## Appendix: Planar tip-induced band bending

The voltage between the tip of a scanning tunnelling microscope and a semiconductor falls partly across the vacuum gap and partly inside the semiconductor. This appendix derives the division for an n-type sample in depletion, first without and then with charge in surface states.

### Premises and conventions

1. The tip is a flat metal surface parallel to the sample, at distance $d$. All quantities depend on the depth $z$ alone. The tip surface is at $z=-d$, the gap fills $-d<z<0$, and the semiconductor fills $z>0$.
2. The donors have uniform density $N$ and are all ionised. Electrons are absent for $0<z<w$, and the semiconductor is neutral for $z>w$. Holes carry no charge in the model.
3. The semiconductor has relative permittivity $\varepsilon_r$. The gap contains no charge and has permittivity $\varepsilon_0$.
4. The tunnelling current leaves the sample in equilibrium with its bulk Fermi level $E_F$. The electron affinity $\chi$ and the tip work function $W_t$ do not depend on the field.

The elementary charge $e$ is positive. The applied bias $V_b$ is the voltage of the sample relative to the tip, so the tip Fermi level is $E_F^{t}=E_F+eV_b$. SI units are used.

### The effective bias

Let $E_C^{b}$ be the conduction-band edge in the neutral bulk. The potential $\psi(z)$ is defined through the band edge in the semiconductor and through the local vacuum level in the gap:

$$E_C(z)=E_C^{b}-e\psi(z)\quad(z>0),\qquad E_{\rm vac}(z)=E_C^{b}+\chi-e\psi(z)\quad(-d<z<0).$$

Since the vacuum level at the surface lies $\chi$ above the band edge there, $\psi$ is continuous at $z=0$. In the neutral bulk $\psi=0$. The upward band bending at the surface, expressed as a voltage, is

$$\phi_s=-\psi(0).$$

At the tip surface the vacuum level is $E_F^{t}+W_t$. With $\zeta=E_C^{b}-E_F$, the definition of $\psi$ gives

$$-e\psi(-d)=E_F+eV_b+W_t-E_C^{b}-\chi=eV_b+W_t-\chi-\zeta .$$

Hence $\psi(-d)=-V$, where the effective bias is the sum of the applied bias and the contact potential $V_c$:

$$V=V_b+V_c,\qquad V_c=\frac{W_t-\chi-\zeta}{e}.$$

Depletion corresponds to $V>0$: the tip then raises the electron energy at the surface.

### The depletion layer

For $0<z<w$ the charge density is $eN$, and Poisson's equation reads

$$\psi''(z)=-\frac{eN}{\varepsilon_r\varepsilon_0}.$$

The neutral bulk is free of field, and no sheet of charge lies at $z=w$, so $\psi(w)=\psi'(w)=0$. Two integrations from $w$ give

$$\psi'(z)=\frac{eN}{\varepsilon_r\varepsilon_0}(w-z),\qquad \psi(z)=-\frac{eN}{2\varepsilon_r\varepsilon_0}(w-z)^2 .$$

At the surface this means

$$\phi_s=\frac{eNw^2}{2\varepsilon_r\varepsilon_0},\qquad w=\sqrt{\frac{2\varepsilon_r\varepsilon_0\phi_s}{eN}} .$$

The depletion charge per area is therefore

$$eNw=\sqrt{2e\varepsilon_r\varepsilon_0N\phi_s}.$$

### Matching at the surface

Let $\sigma$ be the charge per area in surface states. The normal component of the electric displacement is $-\varepsilon_0\psi'$ in the gap and $-\varepsilon_r\varepsilon_0\psi'$ in the semiconductor. By Gauss's law it increases by $\sigma$ across the surface in the direction of increasing $z$:

$$-\varepsilon_r\varepsilon_0\psi'(0^+)+\varepsilon_0\psi'(0^-)=\sigma .$$

Inserting $\varepsilon_r\varepsilon_0\psi'(0^+)=eNw$ yields

$$\psi'(0^-)=\frac{eNw+\sigma}{\varepsilon_0}.$$

In the charge-free gap $\psi''=0$, so $\psi'$ is constant and $\psi(0)-\psi(-d)=d\,\psi'(0^-)$. The left side equals $V-\phi_s$. Thus

$$V=\phi_s+\frac{d}{\varepsilon_0}\left(\sqrt{2e\varepsilon_r\varepsilon_0N\phi_s}+\sigma\right).\tag{A1}$$

### Band bending without surface states

Set $\sigma=0$ and define the voltage

$$V_0=\frac{eN\varepsilon_rd^2}{2\varepsilon_0}.$$

The square of the gap term in (A1) is $2e\varepsilon_rNd^2\phi_s/\varepsilon_0=4V_0\phi_s$, so

$$V=\phi_s+2\sqrt{V_0\phi_s}.$$

Adding $V_0$ to both sides completes the square:

$$V+V_0=\left(\sqrt{\phi_s}+\sqrt{V_0}\right)^2 .$$

Both terms in the bracket are non-negative, so the positive root applies:

$$\boxed{\sqrt{\phi_s}=\sqrt{V+V_0}-\sqrt{V_0}}\tag{A2}$$

The voltage $V_0$ sets the scale of the division. The gap and the semiconductor take equal shares when $\phi_s=2\sqrt{V_0\phi_s}$, that is, at $\phi_s=4V_0$ and $V=8V_0$. Below this bias the gap takes the larger share; above it the semiconductor does, because the ratio of the gap share to the semiconductor share, $2\sqrt{V_0/\phi_s}$, falls as $\phi_s$ rises.

### Charge in surface states

Let the surface states have a density $D$ per area and energy that is constant in energy. They move rigidly with the band edges at the surface, follow the sample Fermi level, and are neutral as a whole at $\phi_s=0$. Let $E$ be the energy of a state at flat bands and $f$ the Fermi function of the sample. Band bending moves the state to $E+e\phi_s$, so the number of electrons lost per area is

$$\Delta n=D\int_{-\infty}^{\infty}\left[f(E)-f(E+e\phi_s)\right]dE .$$

Write the difference as an integral of the derivative and exchange the order of integration, which is allowed because $-f'$ is positive:

$$\Delta n=D\int_0^{e\phi_s}du\int_{-\infty}^{\infty}\left[-f'(E+u)\right]dE=D\,e\phi_s .$$

The inner integral is $f(-\infty)-f(\infty)=1$. Each lost electron leaves a charge $+e$, hence

$$\sigma=e^2D\phi_s .$$

With the dimensionless parameter

$$\Gamma=\frac{e^2Dd}{\varepsilon_0},$$

equation (A1) becomes

$$(1+\Gamma)\phi_s+2\sqrt{V_0\phi_s}=V.\tag{A3}$$

This is a quadratic equation for $\sqrt{\phi_s}$. The product of its roots is $-V/(1+\Gamma)<0$, so exactly one root is positive:

$$\boxed{\sqrt{\phi_s}=\frac{\sqrt{V_0+(1+\Gamma)V}-\sqrt{V_0}}{1+\Gamma}}\tag{A4}$$

For $\Gamma=0$ it reduces to (A2).

### Pinning and the energy scale of the spectrum

Differentiating (A3) with respect to $V$ gives

$$\left(1+\Gamma+\sqrt{\frac{V_0}{\phi_s}}\right)\frac{d\phi_s}{dV}=1 .$$

From (A4), $(1+\Gamma)\sqrt{\phi_s}+\sqrt{V_0}=\sqrt{V_0+(1+\Gamma)V}$. The derivative is therefore

$$\frac{d\phi_s}{dV}=\frac{1}{1+\Gamma}\left[1-\sqrt{\frac{V_0}{V_0+(1+\Gamma)V}}\right].\tag{A5}$$

Since the square root in (A5) is positive, and since $2\sqrt{V_0\phi_s}$ in (A3) is positive,

$$\frac{d\phi_s}{dV}<\frac{1}{1+\Gamma},\qquad \phi_s<\frac{V}{1+\Gamma}.$$

For $\Gamma\gg1$ the band bending thus stays at a small fraction of $V$ and hardly follows the bias: the surface is pinned near flat bands, where its states are neutral. The condition is sufficient. It is not necessary for a small derivative, because (A5) also tends to zero for $V\to0$ at any $\Gamma$. In that limit (A4) gives $\phi_s\to V^2/(4V_0)$, independent of $\Gamma$.

The tip Fermi level lies above the conduction-band edge at the surface by

$$E_F^{t}-E_C(0)=eV_b-\zeta-e\phi_s .$$

At fixed contact potential, a bias step $\delta V_b$ shifts the tip Fermi level relative to the surface band edges by $s\,e\,\delta V_b$, with

$$s=1-\frac{d\phi_s}{dV}.$$

An energy interval between features fixed to the surface bands is consequently stretched on the bias axis by the local factor $1/s$.

### Numerical illustration: n-type GaAs(110)

Take a donor density of 10¹⁸ cm$^{-3}$, a gap of 8 Å, a temperature of 300 K and an applied sample bias of 1 V. The compiled static dielectric constant is 12.87 (Rakita 2019), and the compiled band gap is 1.42 eV (Wing 2021). The contact potential is assumed to be 0.2 V, and the bulk Fermi level is assumed to lie at the conduction-band edge, $\zeta=0$. The effective bias is then $V=$ 1.20 V, and

$$V_0=\frac{eN\varepsilon_rd^2}{2\varepsilon_0}$$

has the value 0.0745 V.

Two models of the surface are compared: one without surface states, and one with an assumed density $D=$ 10¹⁴ eV$^{-1}$ cm$^{-2}$. The second has $\Gamma=$ 14.5; the value $\Gamma=1$ would require $D=\varepsilon_0/(e^2d)=$ 6.91 × 10¹² eV$^{-1}$ cm$^{-2}$. Equations (A4) and (A5), with the expression for $w$, give:

| Quantity | Without surface states | With surface states |
|---|---|---|
| Band bending $\phi_s$ (V) | 0.733 | 0.0683 |
| Voltage across the gap $V-\phi_s$ (V) | 0.467 | 1.13 |
| Depletion width $w$ (nm) | 32.3 | 9.86 |
| Energy-scale factor $s$ | 0.242 | 0.939 |

The valence-band edge at the surface lies below the Fermi level by $E_g-\zeta-e\phi_s$, where $E_g$ is the band gap. Without surface states this is 0.687 eV, and with them it is larger because $\phi_s$ is smaller. Without surface states the semiconductor takes 61.1 % of the effective bias; with the assumed density of states it takes 5.69 %.

The plot below shows the band bending from (A4) against the effective bias for three densities of surface states, with the donor density held at 10¹⁸ cm$^{-3}$ and the gap at 8 Å. Without surface states the curve steepens as the bias grows, so the semiconductor takes an increasing share. At the highest density the band bending stays at a small fraction of $V$ over the whole range, which is the pinning near flat bands.

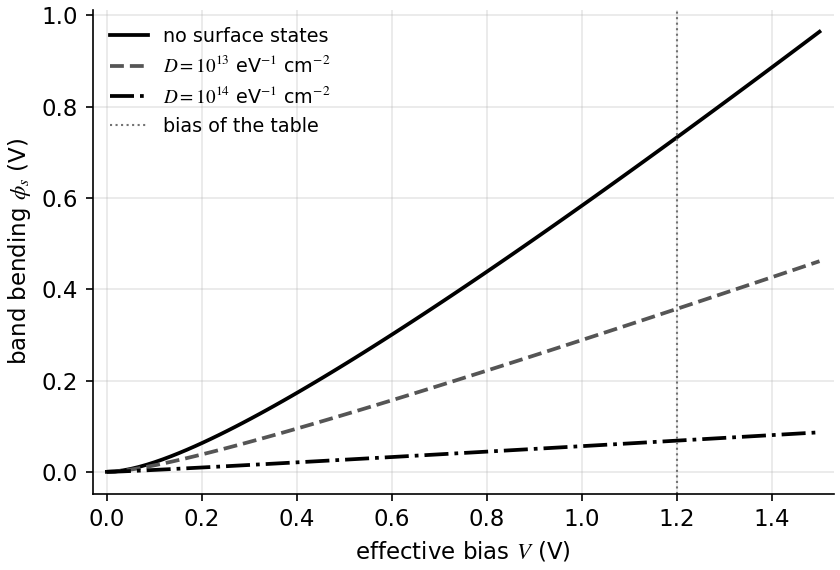

